\section*{Lateral smoothing of gap-induced temperature ripples}

\textbf{Student.} A pocketed susceptor has a wavy floor, so the gas gap under the wafer varies from place to place. I would balance the heat at each place separately and read off the wafer temperature. Why should the ripple be smaller than that?

\textbf{Lecturer.} Because a warm patch of wafer also loses heat sideways to its cooler neighbours. The claim to prove is
\begin{equation}
A=\frac{A_{\mathrm{loc}}}{1+(qL)^2},\qquad L=\sqrt{\frac{k_w t}{h_{\mathrm{tot}}}} .
\label{claim}
\end{equation}
Here $A$ is the amplitude of the wafer temperature ripple, $A_{\mathrm{loc}}$ is the amplitude from your place-by-place balance, and $q=2\pi/\lambda$ for a gap ripple of wavelength $\lambda$. The wafer has thickness $t$ and thermal conductivity $k_w$. The coefficient $h_{\mathrm{tot}}$ will come out of the derivation.

\textbf{Student.} Then state the premises first, so that I can attack them.

\textbf{Lecturer.} These are the premises.
\begin{enumerate}
\item The state is steady, the wafer is at rest on the susceptor, and the susceptor surface has the uniform temperature $T_s$.
\item The wafer is flat and opaque, with constant $k_w$. Its temperature $T(x)$ is taken as uniform across the thickness.
\item The gap gas is transparent and at rest, has constant conductivity $k_g$, and takes the wall temperature at each wall. It conducts straight across the gap.
\item The surfaces are grey and diffuse, with emissivity $\varepsilon_w$ for both wafer faces and $\varepsilon_s$ for the susceptor. Radiation crosses the gap as between parallel plates.
\item The front face sees black surroundings at $T_c$ and loses $h_c(T-T_c)$ per unit area to the gas above, with constant $h_c$.
\item The gap height is $g(x)=g_0+\delta\cos qx$ with $0<\delta\ll g_0$, and we work to first order in $\delta$. The pattern repeats laterally, with no wafer edge in the region considered.
\end{enumerate}

\subsection*{The heat balance}

\textbf{Student.} The second and third premises look suspicious. You assume away the vertical structure of the wafer and the sideways conduction in the gas.

\textbf{Lecturer.} We shall remove both assumptions afterwards and see what they cost. First take a strip of wafer between $x$ and $x+dx$, with unit depth. By Fourier's law the heat carried in the $+x$ direction is $-k_w t\,T'(x)$. Inflow at $x$ minus outflow at $x+dx$ is therefore $k_w t\,T''dx$.

The back face receives $k_g(T_s-T)/g$ by conduction. By radiation between parallel grey plates it receives $\varepsilon_b\sigma(T_s^4-T^4)$, where
\begin{equation}
\varepsilon_b=\left(\frac1{\varepsilon_w}+\frac1{\varepsilon_s}-1\right)^{-1}.
\end{equation}
The front face loses heat to the gas and to the surroundings. Dividing the sum by $dx$ gives
\begin{equation}
k_w t\,T''+\frac{k_g}{g}(T_s-T)+\varepsilon_b\sigma(T_s^4-T^4)-h_c(T-T_c)-\varepsilon_w\sigma(T^4-T_c^4)=0 .
\label{balance}
\end{equation}

\textbf{Student.} That is nonlinear in $T$, and its coefficient depends on $x$. A cosine will not solve it.

\textbf{Lecturer.} To first order in $\delta$ it will. Write $T=T_0+\theta(x)$, where $T_0$ is the temperature for the flat gap $g_0$ and $\theta$ is of order $\delta$. At order zero the derivative term vanishes, and
\begin{equation}
\frac{k_g}{g_0}(T_s-T_0)+\varepsilon_b\sigma(T_s^4-T_0^4)=h_c(T_0-T_c)+\varepsilon_w\sigma(T_0^4-T_c^4).
\label{zero}
\end{equation}
This relation fixes $T_s$ once the wafer temperature $T_0$ is chosen. Let $\Delta T=T_s-T_0$ and $h_g=k_g/g_0$. To first order,
\begin{equation}
\frac{k_g}{g}=h_g\left(1-\frac{\delta}{g_0}\cos qx\right),\qquad T^4=T_0^4+4T_0^3\theta .
\end{equation}
The product of the gap variation and $\theta$ is of second order and drops out. The conductive term thus changes by
\begin{equation}
-h_g\theta-h_g\Delta T\,\frac{\delta}{g_0}\cos qx .
\end{equation}
The other exchange terms change by $-(h_b+h_f+h_c)\theta$, with
\begin{equation}
h_b=4\varepsilon_b\sigma T_0^3,\qquad h_f=4\varepsilon_w\sigma T_0^3 .
\end{equation}

\textbf{Student.} Wait. Radiation from the susceptor heats the wafer, while radiation from the front face cools it. Should $h_b$ and $h_f$ not enter with opposite signs?

\textbf{Lecturer.} The heat flows have opposite effects on the mean balance, but their responses to $\theta$ have the same sign. If a patch warms, its net gain from the susceptor falls and its loss from the front face rises. Both changes oppose the warming. Hence all four coefficients add:
\begin{equation}
h_{\mathrm{tot}}=h_g+h_b+h_f+h_c .
\label{htot}
\end{equation}
The radiative part of the sum contains both wafer faces. The first-order balance is
\begin{equation}
k_w t\,\theta''-h_{\mathrm{tot}}\theta=h_g\Delta T\,\frac{\delta}{g_0}\cos qx .
\label{linear}
\end{equation}

\subsection*{The local ripple and the smoothed ripple}

\textbf{Student.} My place-by-place balance must be in there somewhere.

\textbf{Lecturer.} Drop the lateral term $k_w t\,\theta''$ from (\ref{linear}). What remains is
\begin{equation}
\theta_{\mathrm{loc}}=-A_{\mathrm{loc}}\cos qx,\qquad A_{\mathrm{loc}}=\frac{h_g}{h_{\mathrm{tot}}}\,\Delta T\,\frac{\delta}{g_0}.
\label{local}
\end{equation}
For $\Delta T>0$ the minus sign says that the wafer is cooler where the gap is wider.

Now restore the lateral term. Division of (\ref{linear}) by $-h_{\mathrm{tot}}$ gives
\begin{equation}
\theta-L^2\theta''=\theta_{\mathrm{loc}},\qquad L^2=\frac{k_w t}{h_{\mathrm{tot}}}.
\label{screen}
\end{equation}
Try $\theta=-A\cos qx$. Since $\theta''=-q^2\theta$, the left side is $(1+q^2L^2)\theta$. Comparing the amplitudes of $\cos qx$ gives $A(1+q^2L^2)=A_{\mathrm{loc}}$, which is (\ref{claim}).

\textbf{Student.} You found one solution. A second-order equation has two free constants.

\textbf{Lecturer.} The general solution adds $C_1e^{x/L}+C_2e^{-x/L}$. A repeating pattern requires $\theta(x+\lambda)=\theta(x)$ for every $x$. The added terms satisfy this only for $C_1=C_2=0$, because each exponential is multiplied by a factor different from one when $x$ grows by $\lambda$, and the two exponentials are linearly independent. The cosine is therefore the whole answer.

\textbf{Student.} I still find the formula odd. If I raise $h_{\mathrm{tot}}$, then $L$ gets shorter and the smoothing factor gets weaker. Does better heat exchange make the ripple worse?

\textbf{Lecturer.} Put (\ref{local}) into (\ref{claim}) and multiply out:
\begin{equation}
A=\frac{h_g\,\Delta T\,\delta/g_0}{h_{\mathrm{tot}}+k_w t q^2}.
\label{added}
\end{equation}
Lateral conduction acts as one more coefficient, $k_w t q^2$, added to the rest. Suppose you raise $h_b$, $h_f$ or $h_c$ while holding the numerator fixed. Then $A$ falls. The ratio $A/A_{\mathrm{loc}}$ rises because $A_{\mathrm{loc}}$ falls by a larger factor. If you change $h_g$, or let $\Delta T$ follow from (\ref{zero}), the numerator changes too and has to be evaluated again.

\textbf{Student.} And what does $L$ mean if the gap profile is not a cosine?

\textbf{Lecturer.} It is the range over which the wafer averages the local answer. Consider the weighted average
\begin{equation}
\theta(x)=\int_{-\infty}^{\infty}\frac{1}{2}\,\frac{e^{-|u|/L}}{L}\,\theta_{\mathrm{loc}}(x-u)\,du .
\label{kernel}
\end{equation}
Insert $\theta_{\mathrm{loc}}=-A_{\mathrm{loc}}\cos qx$ and expand $\cos q(x-u)$. The part odd in $u$ integrates to zero, and the even part leaves the factor
\begin{equation}
\frac1L\int_0^\infty e^{-u/L}\cos qu\,du=\mathrm{Re}\,\frac{1}{1-iqL}=\frac1{1+(qL)^2}.
\end{equation}
So (\ref{kernel}) reproduces (\ref{claim}) for each cosine. Equation (\ref{screen}) is linear, so (\ref{kernel}) also holds for a sum of cosines with different wavenumbers and phases. The weight is positive and has unit area, as the case $q=0$ shows.

\subsection*{Removing the thin-layer assumptions}

\textbf{Student.} Now back to my complaint. Heat in the gas can bend sideways, and the face on which the film grows is the front face, not some average over the thickness.

\textbf{Lecturer.} Then solve for both layers in two dimensions, still to first order in $\delta$. Keep $h_b$, $h_f$, $h_c$ and $\Delta T$ at the values used above, so that the comparison tests the conduction geometry. Let $y$ run upward through the gas from the mean susceptor floor. The floor lies at $y=-\delta\cos qx$ and the wafer back face at $y=g_0$. Write the gas temperature as
\begin{equation}
T_s-\frac{\Delta T}{g_0}\,y+\phi(x,y),\qquad \phi_{xx}+\phi_{yy}=0 .
\end{equation}
On the floor the gas has temperature $T_s$, so $\phi(x,0)=-(\Delta T\,\delta/g_0)\cos qx$ to first order. On the back face let $\phi(x,g_0)=u_0\cos qx$. The solution is
\begin{equation}
\phi=\frac{-(\Delta T\,\delta/g_0)\sinh q(g_0-y)+u_0\sinh qy}{\sinh qg_0}\,\cos qx .
\label{phi}
\end{equation}
Each term obeys Laplace's equation, and the two boundary values can be read off.

\textbf{Student.} And the heat that enters the wafer is $-k_g\phi_y$ at $y=g_0$, plus the change in radiation?

\textbf{Lecturer.} Yes. The change of the heat flux into the back face is $-(S+H_bu_0)\cos qx$, with
\begin{equation}
S=\frac{k_g q}{\sinh qg_0}\,\frac{\Delta T\,\delta}{g_0},\qquad H_b=k_g q\coth qg_0+h_b .
\end{equation}
In the wafer let $z$ run from $0$ at the back face to $t$ at the front face. The temperature change there is harmonic as well, so it has the form $(u_0\cosh qz+B\sinh qz)\cos qx$. With $c=\cosh qt$, $s=\sinh qt$ and $H_f=h_f+h_c$, the flux conditions at the two faces are
\begin{equation}
k_w q B=S+H_bu_0,
\end{equation}
\begin{equation}
-k_w q(u_0s+Bc)=H_f(u_0c+Bs).
\end{equation}
Eliminating $B$ gives
\begin{equation}
u_0=-\frac{S}{D}\left(c+\frac{H_fs}{k_wq}\right),
\end{equation}
\begin{equation}
D=k_wq\,s+(H_b+H_f)\,c+\frac{H_bH_f\,s}{k_wq}.
\label{D}
\end{equation}
The front-face coefficient is $u_t=u_0c+Bs$. Substituting for $B$ and then for $u_0$,
\begin{equation}
u_t=-\frac SD\left[\left(c+\frac{H_fs}{k_wq}\right)\left(c+\frac{H_bs}{k_wq}\right)-\frac{s}{k_wq}D\right].
\end{equation}
The bracket reduces to $c^2-s^2=1$. The front-face amplitude is therefore
\begin{equation}
A_{\mathrm{front}}=\frac{S}{D}.
\label{twod}
\end{equation}

\textbf{Student.} That does not look like your simple formula.

\textbf{Lecturer.} Let $qg_0\ll1$ and $qt\ll1$. Then $S\to h_g\Delta T\,\delta/g_0$ and $H_b\to h_g+h_b$, while the first two terms of $D$ tend to $k_wtq^2+h_{\mathrm{tot}}$. The last term tends to $H_bH_ft/k_w$. It drops out if $H_bH_ft/k_w\ll h_{\mathrm{tot}}$. What remains is (\ref{added}). For the front-face amplitude, the two thin-layer assumptions are thus replaced by three inequalities that can be checked.

\subsection*{Numerical illustration}

\textbf{Student.} Put numbers in. Take a germanium wafer at 850 K and a ripple wavelength of 20 mm.

\textbf{Lecturer.} Let the wafer be 0.5 mm thick, the mean gap 0.2 mm, the gap amplitude 0.01 mm, and the cold side at 300 K.

\textbf{Student.} The compiled conductivity of germanium is 58 W\,m$^{-1}$\,K$^{-1}$ (Ioffe Institute). Use that.

\textbf{Lecturer.} That entry states no temperature, so it does not fix the value at 850 K. I use a model wafer with an assumed $k_w$ of 20 W\,m$^{-1}$\,K$^{-1}$. The other assumed parameters are $k_g$ = 0.3 W\,m$^{-1}$\,K$^{-1}$, $\varepsilon_w$ = 0.6, $\varepsilon_s$ = 0.8 and $h_c$ = 50 W\,m$^{-2}$\,K$^{-1}$. The results belong to this model.

The coefficients, in W\,m$^{-2}$\,K$^{-1}$, are $h_g$ = 1500, $h_b$ = 72.7 and $h_f$ = 83.6. With $h_c$ they add up to $h_{\mathrm{tot}}$ = 1706. Equation (\ref{zero}) puts the susceptor 28.5 K above the wafer. Then
\begin{itemize}
\item the smoothing length is $L$ = 2.42 mm, so that $qL$ = 0.761;
\item the local amplitude is $A_{\mathrm{loc}}$ = 1.25 K;
\item the divisor is $1+(qL)^2$ = 1.58;
\item the wafer ripple has the amplitude $A$ = 0.795 K.
\end{itemize}

\textbf{Student.} You linearised the fourth powers and the inverse gap. Does the local amplitude survive without that?

\textbf{Lecturer.} Solve (\ref{balance}) without its lateral term, once at the narrowest gap and once at the widest, with $T_s$ held fixed. Half the difference between the two wafer temperatures is 1.25 K, to be compared with $A_{\mathrm{loc}}$ above.

\textbf{Student.} And the sideways heat in the gas, and the front face?

\textbf{Lecturer.} Here $qg_0$ = 0.0628, $qt$ = 0.157, and $H_bH_ft/(k_wh_{\mathrm{tot}})$ = 0.0031. The two-dimensional result (\ref{twod}) gives a front-face amplitude of 0.785 K, which is 1.3 per cent below the thin-wafer value. From the coolest line to the warmest, the thin-wafer temperature varies by twice the amplitude $A$, which is 1.59 K, where your place-by-place balance would give 2.51 K.

The wavelength $\lambda$ is varied in the plot of the three amplitudes, with the mean gap held at 0.2 mm, the gap amplitude at 0.01 mm and all other parameters of the model as above. Your local amplitude stays constant, whereas the thin-wafer amplitude approaches it at long wavelengths, is half as large at $\lambda=2\pi L$ and falls steeply below that. At the short-wavelength end the two-dimensional front-face amplitude drops visibly below the thin-wafer one.

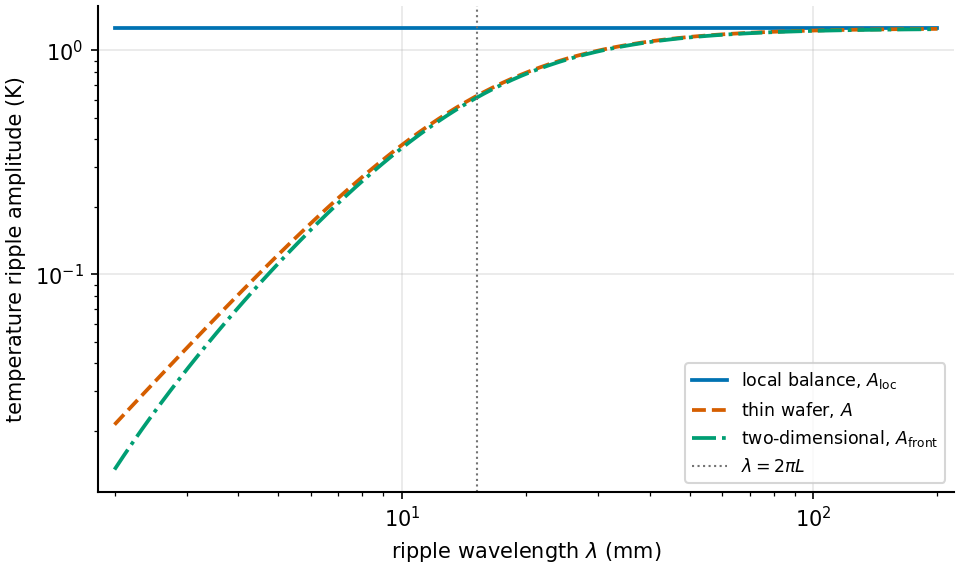

